## Width roughness of a spacer whose outer edge copies the mandrel incompletely

### Problem

A spacer is deposited on one sidewall of a long EUV-patterned mandrel, and the mandrel is then removed. The spacer that remains has two edges. The inner edge is the surface that touched the mandrel, and the outer edge is the surface that faced away from it. The following model describes both edges.

Let $z$ run along the line. The displacement of the mandrel edge from its mean position is $y_i(z)$, counted positive when it points away from the mandrel. It is a stationary random function with zero mean and autocovariance

$$R(s)=\langle y_i(z)\,y_i(z+s)\rangle = V\,e^{-|s|/X},\qquad V=\sigma^2 .$$

The inner spacer edge copies $y_i(z)$ exactly. The displacement $y_o(z)$ of the outer edge, counted positive in the same direction, is a filtered copy. A component of $y_i$ with wavenumber $k$ appears in $y_o$ with its amplitude multiplied by

$$H(k)=\frac{1}{1+k^2L^2}.$$

The filter acts on amplitudes, so power spectra are multiplied by $H^2$. Deposition, etching and mandrel removal add no further roughness, and the line is taken as infinitely long.

The data are:

| Quantity | Symbol | Value |
|---|---|---|
| standard deviation of the mandrel edge | $\sigma$ | 0.9 nm |
| correlation length of the mandrel edge | $X$ | 12 nm |
| filter length of the outer edge | $L$ | 4 nm |
| dividing wavelength for part 4 | $\Lambda_c$ | 40 nm |
| permitted standard deviation of the width for part 5 | $\sigma_t$ | 0.25 nm |

1. Derive the variance of the outer edge, its covariance with the inner edge, and the variance $\sigma_w^2$ of the spacer width, in terms of $V$, $X$ and $L$.
2. Evaluate the standard deviations of the outer edge and of the width. Compare the latter with the value for two uncorrelated edges of the same variances.
3. Find the standard deviation of the spacer centreline.
4. Find the wavelength at which the power spectrum of the width, as a density in $k$, has its maximum. What fraction of the width variance, and what fraction of the mandrel-edge variance, comes from wavelengths longer than $\Lambda_c$?
5. With $\sigma$ and $X$ unchanged, what is the largest filter length for which the standard deviation of the width does not exceed $\sigma_t$?

### Solution

#### 1. The variance of the width

**The filter in real space.** Multiplication by $H(k)$ corresponds to a convolution along the line,

$$y_o(z)=\int_{-\infty}^{\infty}h(s)\,y_i(z-s)\,ds,\qquad h(s)=\frac{1}{2L}\,e^{-|s|/L}.$$

The Fourier transform of this kernel confirms the correspondence:

$$\int_{-\infty}^{\infty}h(s)\,e^{-iks}\,ds=\frac1L\int_0^\infty e^{-s/L}\cos(ks)\,ds=\frac{1}{1+k^2L^2}.$$

The outer edge is thus a weighted average of the mandrel edge, with weights that fall off over the length $L$. Since $H(0)=1$, a uniform shift of the mandrel edge moves both spacer edges equally.

If $t$ is the mean spacer thickness, the local width is

$$w(z)=t+y_o(z)-y_i(z).$$

Its variance therefore contains three terms,

$$\sigma_w^2=\langle y_i^2\rangle+\langle y_o^2\rangle-2\langle y_i y_o\rangle .$$

The first is $V$. The other two follow from the kernel.

**The covariance.** Insert the convolution and use the autocovariance of the mandrel edge:

$$\langle y_i y_o\rangle=\int_{-\infty}^{\infty}h(s)R(s)\,ds=\frac{V}{L}\int_0^\infty e^{-s/L-s/X}\,ds .$$

The two exponentials combine into one with decay length $\ell=LX/(X+L)$. The integral equals $\ell$, and so

$$\langle y_i y_o\rangle=V m,\qquad m=\frac{\ell}{L}=\frac{X}{X+L}.$$

**The variance of the outer edge.** Two factors of the kernel now appear:

$$\langle y_o^2\rangle=\iint h(s)h(s')R(s-s')\,ds\,ds'=\int_{-\infty}^{\infty}g(s)R(s)\,ds,$$

where $g$ is the overlap of the kernel with a shifted copy of itself,

$$g(s)=\int_{-\infty}^{\infty}h(s')\,h(s'+s)\,ds'.$$

For $s>0$ the range of $s'$ splits at $-s$ and at $0$. Each outer part contributes $\tfrac{L}{2}e^{-s/L}$ to the integral of the exponentials. In the middle part the integrand is the constant $e^{-s/L}$, and the contribution is $s\,e^{-s/L}$. With the prefactor $1/(4L^2)$, and with the symmetry of $g$,

$$g(s)=\frac{L+|s|}{4L^2}\,e^{-|s|/L}.$$

Hence

$$\langle y_o^2\rangle=\frac{V}{2L^2}\int_0^\infty (L+s)\,e^{-s/\ell}\,ds=\frac{V}{2L^2}\left(L\ell+\ell^2\right)=\frac{V}{2}\,m(1+m).$$

In terms of the two lengths this is

$$\langle y_o^2\rangle=\frac{V\,X(2X+L)}{2(X+L)^2}.$$

**The width.** Adding the three terms gives

$$\sigma_w^2=V\left[1+\frac{m(1+m)}{2}-2m\right]=\frac V2\,(1-m)(2-m).$$

It is convenient to introduce

$$q=1-m=\frac{L}{X+L},$$

which turns the result into

$$\boxed{\;\sigma_w^2=\frac V2\,q(1+q)=\frac{V\,L\,(X+2L)}{2\,(X+L)^2}\;}$$

The fraction multiplying $V$ has length squared in both numerator and denominator, so $\sigma_w^2$ has the unit of $V$.

Two limits test the expression. For $L\to0$ the outer edge becomes a perfect copy, $q\to0$, and the width variance vanishes. For $L\to\infty$ the outer edge becomes straight, $q\to1$, and the width variance becomes $V$, the variance of the inner edge alone.

#### 2. Numerical values for the two edges and the width

The variance of the mandrel edge is

$V$ = (0.9 nm)² = 0.810 nm².

The two dimensionless ratios are

$m$ = 12 nm / (12 nm + 4 nm) = 0.750,

$q$ = 4 nm / (12 nm + 4 nm) = 0.250.

For the outer edge, $\langle y_o^2\rangle=\tfrac12Vm(1+m)$ gives 0.532 nm², and the standard deviation is

$\sigma_o$ = 0.729 nm.

The outer edge is smoother than the mandrel edge. For the width, the boxed formula gives

$\sigma_w^2$ = ½ × 0.810 nm² × 0.250 × (1 + 0.250) = 0.127 nm²,

and therefore

$\sigma_w$ = 0.356 nm, or $3\sigma_w$ = 1.07 nm.

Two uncorrelated edges with the same individual variances would give

$\sqrt{V+\langle y_o^2\rangle}$ = 1.16 nm.

The difference between the two values comes from the covariance term. The correlation coefficient of the edges is

$$\rho_{io}=\frac{Vm}{\sqrt{V}\sqrt{\tfrac12Vm(1+m)}}=\sqrt{\frac{2m}{1+m}},$$

which equals 0.926 here. The edges largely move together, and their common motion cancels from the width.

#### 3. The centreline

The common motion that cancels from the width remains in the position of the spacer. The displacement of the centreline is $c=(y_i+y_o)/2$, and its variance is

$$\sigma_c^2=\frac14\left[V+\frac V2m(1+m)+2Vm\right]=\frac V8\left(2+5m+m^2\right).$$

With the values above,

$\sigma_c^2$ = 0.639 nm² and $\sigma_c$ = 0.799 nm.

The centreline is rougher than the width. An identity checks the two results against each other. Since $y_o-y_i$ and $y_o+y_i$ are the difference and the sum of the same two quantities,

$$\sigma_c^2+\frac{\sigma_w^2}{4}=\frac{\langle y_i^2\rangle+\langle y_o^2\rangle}{2}.$$

The left side is 0.639 nm² + ¼ × 0.127 nm² = 0.671 nm². The right side is ½ × (0.810 nm² + 0.532 nm²) = 0.671 nm².

#### 4. Which wavelengths make the width rough

**The spectrum.** Define the two-sided power spectrum by

$$S(k)=\int_{-\infty}^{\infty}R(s)\,e^{-iks}\,ds,\qquad V=\int_{-\infty}^{\infty}S(k)\,\frac{dk}{2\pi}.$$

The exponential autocovariance gives

$$S(k)=\frac{2VX}{1+k^2X^2}.$$

The width responds to the mandrel edge through $H(k)-1=-k^2L^2/(1+k^2L^2)$. Its spectrum is therefore

$$S_w(k)=\frac{2VX}{1+k^2X^2}\,\frac{k^4L^4}{(1+k^2L^2)^2}.$$

With $u=kL$ and $a=X/L$, this reads $S_w=2VX\,f(u)$, where

$$f(u)=\frac{u^4}{(1+a^2u^2)(1+u^2)^2}.$$

**The maximum.** The function $f$ vanishes at $u=0$ and for $u\to\infty$, and it is positive between. Put $p=u^2$ and set the logarithmic derivative with respect to $p$ to zero:

$$\frac2p-\frac{a^2}{1+a^2p}-\frac{2}{1+p}=0 .$$

The first and last terms combine to $2/[p(1+p)]$. Clearing the denominators leaves

$$a^2p^2-a^2p-2=0,\qquad p=\frac12\left(1+\sqrt{1+\frac{8}{a^2}}\right).$$

This is the one positive root, so it marks the maximum. Here $a$ = 12 nm / 4 nm = 3, which gives $u=\sqrt p$ = 1.09. The corresponding wavelength is

$\Lambda_{\max}=2\pi L/u$ = 2π × 4 nm / 1.09 = 23.1 nm.

**The fraction from long wavelengths.** Wavelengths longer than $\Lambda_c$ have $|k|<2\pi/\Lambda_c$, or $|u|<U$ with

$U=2\pi L/\Lambda_c$ = 2π × 4 nm / 40 nm = 0.628.

Since $dk=du/L$ and $f$ is even, their contribution to the width variance is

$$\frac{2Va}{\pi}J(U),\qquad J(U)=\int_0^U f(u)\,du .$$

For $a\neq1$, partial fractions give

$$f(u)=\frac{1}{(a^2-1)^2}\left[\frac{1}{1+a^2u^2}+\frac{a^2-2}{1+u^2}-\frac{a^2-1}{(1+u^2)^2}\right].$$

The last term integrates to $\tfrac12[\arctan u+u/(1+u^2)]$ times its coefficient. Collecting the arctangents yields

$$J(U)=\frac{1}{(a^2-1)^2}\left[\frac{\arctan(aU)}{a}+\frac{a^2-3}{2}\arctan U-\frac{a^2-1}{2}\,\frac{U}{1+U^2}\right].$$

For $U\to\infty$ both arctangents become $\pi/2$ and the last term vanishes. The full width variance is then

$$\frac{2Va}{\pi}J(\infty)=V\,\frac{a^3-3a+2}{2(a^2-1)^2}=V\,\frac{a+2}{2(a+1)^2},$$

where $a^3-3a+2=(a-1)^2(a+2)$ was used. Substituting $a=X/L$ recovers the boxed formula by a second route.

The requested fraction for the width is $J(U)/J(\infty)$:

$J(U)/J(\infty)$ = 0.00378 / 0.0818 = 0.0462.

For the mandrel edge, the same limits applied to $S(k)$ give the fraction

$$\frac2\pi\arctan(aU),$$

which equals 0.689. The long wavelengths thus carry more than half of the mandrel-edge variance but less than a tenth of the width variance. Both spacer edges follow slow undulations of the mandrel, and the width is insensitive to them.

#### 5. The largest permitted filter length

From $\sigma_w^2=\tfrac12Vq(1+q)$, the width variance increases with $q$ for $q>0$. Moreover,

$$\frac{dq}{dL}=\frac{X}{(X+L)^2}>0,$$

so the width variance increases with $L$. The limit is reached when $\sigma_w=\sigma_t$. Let

$$\rho=\frac{\sigma_t^2}{V}.$$

For $0<\rho<1$ the condition is a quadratic equation in $q$,

$$q^2+q-2\rho=0,\qquad q_t=\frac{-1+\sqrt{1+8\rho}}{2}.$$

Solving $q_t=L/(X+L)$ for the length gives

$$L_{\max}=X\,\frac{q_t}{1-q_t}.$$

The numbers are

$\rho$ = (0.25 nm)² / 0.810 nm² = 0.0772,

$q_t$ = 0.136,

$L_{\max}$ = 12 nm × 0.136 / (1 − 0.136) = 1.89 nm.

The filter length must fall from 4 nm to at most 1.89 nm.

The behaviour at small $L$ shows how slowly such a reduction acts. For $L\ll X$, $q\to L/X$ and the leading term is

$$\sigma_w^2\simeq\frac{VL}{2X},\qquad \sigma_w\simeq\sigma\sqrt{\frac{L}{2X}} .$$

In this limit, halving $\sigma_w$ requires a filter length four times smaller. The linear dependence of $\sigma_w^2$ on $L$ cannot be obtained by replacing $H-1$ with its small-$k$ form $-k^2L^2$. The integrand would then be proportional to $k^4/(1+k^2X^2)$, which grows as $k^2$, and the integral would diverge. The full denominator of the filter is needed because the exponential autocovariance has a spectrum that falls only as $k^{-2}$.

The step from the boxed formula to its leading term at small $L$ is illustrated by plotting both forms of $\sigma_w$ against the filter length, with $\sigma$ = 0.9 nm and $X$ = 12 nm held fixed. The two curves are still close where the full result reaches $\sigma_t$ = 0.25 nm, at $L_{\max}$ = 1.89 nm. At larger $L$ the full result rises more slowly than the leading term, and the gap between them widens.

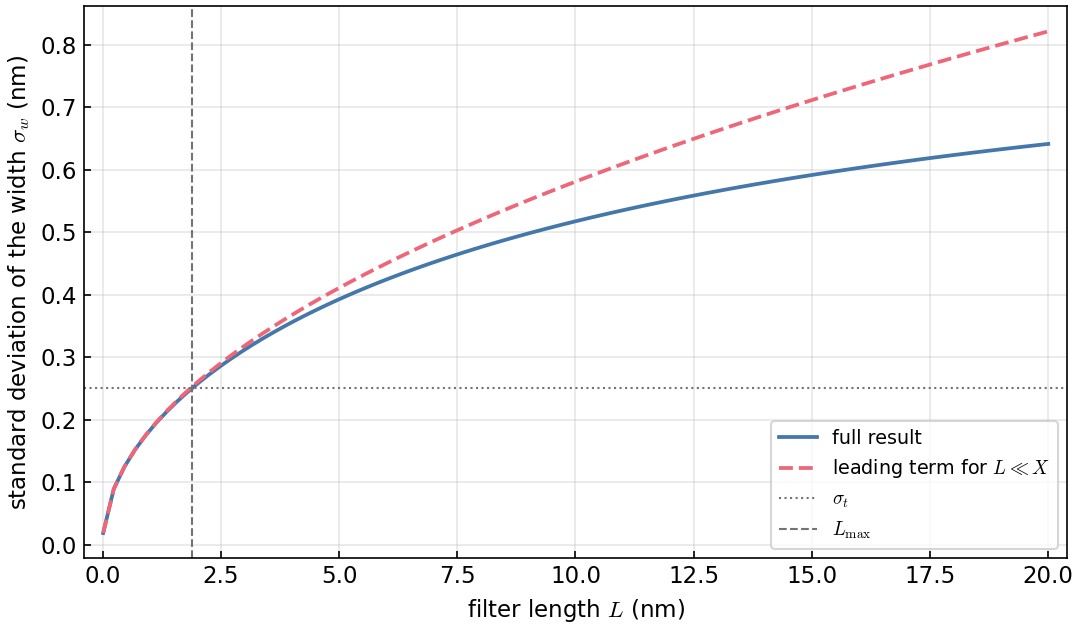

### Results

| Quantity | Value |
|---|---|
| standard deviation of the inner edge, $\sigma$ | 0.9 nm |
| standard deviation of the outer edge, $\sigma_o$ | 0.729 nm |
| standard deviation of the width, $\sigma_w$ | 0.356 nm |
| standard deviation of the centreline, $\sigma_c$ | 0.799 nm |
| wavelength at the maximum of $S_w(k)$ | 23.1 nm |
| fraction of width variance from wavelengths above $\Lambda_c$ | 0.0462 |
| largest filter length for $\sigma_w\le\sigma_t$ | 1.89 nm |